# Depletion charge of a cold inversion layer on a compensated p-type substrate: margin comments

**The line under comment.** For a p-type substrate with acceptor density $N_A$ and a smaller, nonzero density $N_D$ of compensating donors, in equilibrium and in the limit $T\to0$, the net fixed charge per area below an electron channel is $-eN_d$, with

$$N_d=\frac1e\sqrt{2\varepsilon\,(N_A-N_D)\left[E_g-E_A+E_F-\frac{e^2N_s z_{\rm av}}{\varepsilon}\right]} .$$

Here $e>0$, and $\varepsilon$ is the static permittivity of the semiconductor. $E_g$ is the gap, and $E_A$ is the height of the acceptor level above the valence edge. $E_F$ is the Fermi level of the channel measured from the conduction edge at the interface. $N_s$ is the number of channel electrons per area, and $z_{\rm av}$ is their mean distance from the interface.

**Premises.**

- The interface is the plane $z=0$, and the semiconductor fills $z>0$. It is thick enough to contain a neutral bulk.
- Dopants are uniform and their charge is smeared out. Each species has one sharp level, which follows the local band edges. The donor level lies above the acceptor level.
- $E_c(z)$ and $E_v(z)$ are the electrostatic band edges, a distance $E_g$ apart at every depth.
- One Fermi level $\mu$ holds for bulk and channel, so no voltage is applied between them.
- The channel density $n(z)$ vanishes before the depletion layer ends.

## Comment 1. "The bulk Fermi level is at the acceptor level"

This is where compensation enters. Measure $\mu$ from the bulk valence edge. The density of ionised acceptors is

$$N_A^-=\frac{N_A}{1+g\,e^{(E_A-\mu)/k_BT}},$$

where $g$ is the degeneracy ratio of the neutral to the ionised acceptor. Suppose first that free carriers and neutral donors can be dropped. Neutrality then reads $N_A^-=N_D$, which gives

$$\mu=E_A-k_BT\,\ln\frac{N_A-N_D}{g\,N_D}\;\longrightarrow\;E_A\qquad(T\to0,\;N_D>0\text{ fixed}).$$

The supposition is now checked. With $\mu\to E_A$, the Fermi level lies inside the gap, above the valence edge and below the donor level. The densities of holes, conduction electrons and neutral donors therefore all vanish exponentially as $T\to0$. The solution is consistent. It is also unique, because the net negative charge rises monotonically with $\mu$.

In the cold bulk, then, $N_D$ acceptors per volume are negative, $N_D$ donors are positive, and $N_A-N_D$ acceptors are neutral.

## Comment 2. "The fixed charge density is $-e(N_A-N_D)$"

Under the channel the bands bend down. As soon as the local acceptor level lies below $\mu$, every acceptor is ionised at $T\to0$. The acceptors contribute $-eN_A$ and empty donors contribute $+eN_D$. Write

$$N\equiv N_A-N_D .$$

One detail needs care. Close to the interface the donor level can also fall below $\mu$, and such donors hold an electron. The bookkeeping that keeps the fixed charge uniform is to count every donor as positive and to include the electron it holds in $n(z)$. With this convention the charge density throughout the layer is

$$\rho(z)=-e\,[\,n(z)+N\,],\qquad 0<z<W,$$

and $N_s=\int_0^W n\,dz$ includes electrons bound to donors near the interface. Likewise $z_{\rm av}=N_s^{-1}\int_0^W z\,n\,dz$ is the centroid of all these electrons.

## Comment 3. "The layer ends at a sharp depth $W$"

The sharp edge can be derived as a limit. Let $v(z)=E_c(\infty)-E_c(z)\ge0$ be the local downward bending, at depths where $n=0$ and the donors are empty. An electron feels the force $-dE_c/dz=-e\mathcal E$, where $\mathcal E$ is the field along $+z$. Gauss's law $\mathcal E'=\rho/\varepsilon$ then gives

$$E_c''=\frac{e\rho}{\varepsilon}=-\frac{e^2}{\varepsilon}\,[N_A^-(v)-N_D].$$

Multiply by $E_c'=-v'$ and integrate from the bulk, where $v=0$ and $E_c'=0$:

$$\tfrac12 (E_c')^2=\frac{e^2}{\varepsilon}\int_0^v[N_A^-(u)-N_D]\,du .$$

Bending by $u$ lowers the acceptor level by $u$. With the bulk $\mu$ of Comment 1,

$$N_A^-(u)=\frac{N_A}{1+r\,e^{-u/k_BT}},\qquad r=\frac{N_A-N_D}{N_D}.$$

The integral is elementary. Since $1+r=N_A/N_D$,

$$\tfrac12 (E_c')^2=\frac{e^2}{\varepsilon}\left[N v-N_Ak_BT\ln\frac{N_A}{N_D}+N_Ak_BT\ln\!\left(1+r\,e^{-v/k_BT}\right)\right].$$

For any fixed $v>0$ both logarithmic terms vanish as $T\to0$, which leaves $(E_c')^2=2e^2Nv/\varepsilon$. The bands rise into the bulk, so the positive root applies:

$$\frac{d\sqrt v}{dz}=-\sqrt{\frac{e^2N}{2\varepsilon}}\quad\Longrightarrow\quad v=\frac{e^2N}{2\varepsilon}(W-z)^2 .$$

The bending reaches zero at a finite depth $W$, with zero slope. This is the profile of a uniform charge density $-eN$ that stops at $W$. Hence $N_d=NW$.

## Comment 4. "The total bending is $E_g-E_A+E_F$"

Both ends are referred to the same $\mu$. In the bulk the valence edge lies $E_A$ below $\mu$, so the conduction edge lies $E_g-E_A$ above it. At the interface the conduction edge lies $E_F$ below $\mu$. Therefore

$$\Delta\equiv E_c(W)-E_c(0)=(\mu+E_g-E_A)-(\mu-E_F)=E_g-E_A+E_F .$$

Confinement is contained in $E_F$. If the lowest subband starts at energy $E_0$ above $E_c(0)$ and is filled up to $\mu$, then $E_F=E_0+(\mu-E_{\rm sub})$, where $E_{\rm sub}=E_c(0)+E_0$ is the subband bottom. The filling energy alone would leave out $E_0$.

## Comment 5. "Part of the bending belongs to the channel"

$\Delta$ is the drop across all the charge in $0<z<W$, and the channel electrons are part of that charge. To separate the two shares, integrate by parts:

$$\Delta=\int_0^W E_c'\,dz=\bigl[z\,E_c'\bigr]_0^W-\int_0^W z\,E_c''\,dz .$$

The boundary term vanishes at $z=W$ because the slope is zero there, and at $z=0$ because of the factor $z$. The field at the interface, and with it the gate and any charge at $z\le0$, drops out of this relation. Now insert $E_c''=-(e^2/\varepsilon)(n+N)$:

$$\Delta=\frac{e^2}{\varepsilon}\int_0^W z\,(n+N)\,dz=\frac{e^2}{\varepsilon}\left[N_sz_{\rm av}+\frac{NW^2}{2}\right].$$

The shape of $n(z)$ enters through its first moment alone. No particular wave function has been assumed.

## Comment 6. "Solve for the charge"

Since $W=N_d/N$, the last term is $NW^2/2=N_d^2/(2N)$. Equating the two expressions for $\Delta$ gives

$$\frac{e^2N_d^2}{2\varepsilon N}=E_g-E_A+E_F-\frac{e^2N_sz_{\rm av}}{\varepsilon}.$$

The positive root is the stated result. The left side is positive, so a depletion layer of this kind requires a positive right side.

At a fixed value of the bracket, $N_d\propto\sqrt{N_A-N_D}$ while $W\propto1/\sqrt{N_A-N_D}$. Compensation thus reduces the depletion charge and widens the layer.

## Comment 7. "Which surface edge is meant?"

Continue the parabola of Comment 3 from the depletion region to $z=0$, as if the channel electrons were absent from the potential. It meets the interface at

$$E_c(W)-\frac{e^2N_d^2}{2\varepsilon N}=E_c(0)+\frac{e^2N_sz_{\rm av}}{\varepsilon}.$$

Measured from this extrapolated edge, the Fermi level is $E_F^*=E_F-e^2N_sz_{\rm av}/\varepsilon$, and the result takes the short form

$$N_d=\frac1e\sqrt{2\varepsilon(N_A-N_D)(E_g-E_A+E_F^*)} .$$

With the edge at the interface itself, the short form holds for a channel of zero thickness, $z_{\rm av}=0$. Using $E_F$ in place of $E_F^*$ at finite thickness counts the channel's own drop as depletion bending.

Strain calls for a similar distinction. Let strain near the interface lower the occupied valley by $\delta$ relative to the electrostatic edge, and leave the acceptor occupation unchanged. If $E_F$ is measured from the strained edge, the electrostatic edge lies at $\mu-E_F+\delta$, so $E_F$ must be replaced by $E_F-\delta$ in the bracket.

## Comment 8. Numbers for an indium-doped silicon model

The substrate contains $N_A=$ 10¹⁶ cm$^{-3}$ indium acceptors. The gap, 1.12 eV (compiled value, Wing 2021), and the static dielectric constant, 11.7 (compiled value, Ioffe Institute), refer to 300 K. The model assumes that both carry over unchanged to $T\to0$. The remaining parameters are assumed:

| Assumed parameter | Value |
|---|---|
| Acceptor level $E_A$ | 0.16 eV |
| Donor density $N_D$ | 10¹⁵ cm$^{-3}$ |
| Channel density $N_s$ | 10¹² cm$^{-2}$ |
| Channel centroid $z_{\rm av}$ | 2.5 nm |
| Channel Fermi energy $E_F$ | 60 meV |

The steps are:

1. The net fixed density is $N=$ 9.00 × 10¹⁵ cm$^{-3}$.
2. The total bending is $\Delta=$ 1.02 eV.
3. The channel's share is $e^2N_sz_{\rm av}/\varepsilon=$ 38.7 meV, which leaves 0.981 eV for the depletion charge.
4. The result is $N_d=$ 3.38 × 10¹¹ cm$^{-2}$, with a depletion width $W=N_d/N=$ 376 nm.

If the channel's share were left in the bracket, the same inputs would give 3.45 × 10¹¹ cm$^{-2}$, too large by 2.0 %.

The answer can be checked by integrating Poisson's equation forward. Take the density $n(z)=6N_sz(d-z)/d^3$ on $0<z<d$ with $d=2z_{\rm av}$, which has the required sheet density and centroid. Together with the fixed charge out to $W$, it produces a band rise of 1.02 eV, equal to the $\Delta$ of step 2. These values belong to the model with its assumed parameters.

The two curves separate only inside the channel, at $z<d=$ 5.0 nm, and at the interface $E_c$ lies 38.7 meV below the continued depletion parabola of Comment 7. Both are plotted near the interface for the density $n(z)$ above, with $N_A=$ 10¹⁶ cm$^{-3}$, $N_D=$ 10¹⁵ cm$^{-3}$, $N_s=$ 10¹² cm$^{-2}$ and $E_F=$ 60 meV held fixed. At $z=0$ the depth of each curve below $\mu$ is $E_F$ for the true edge and $E_F^*=$ 21.3 meV for the extrapolated one.

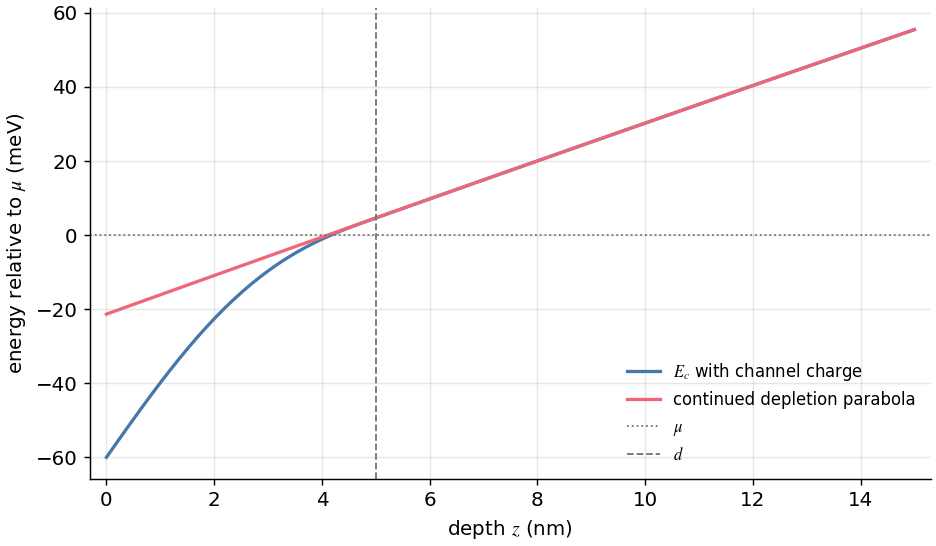

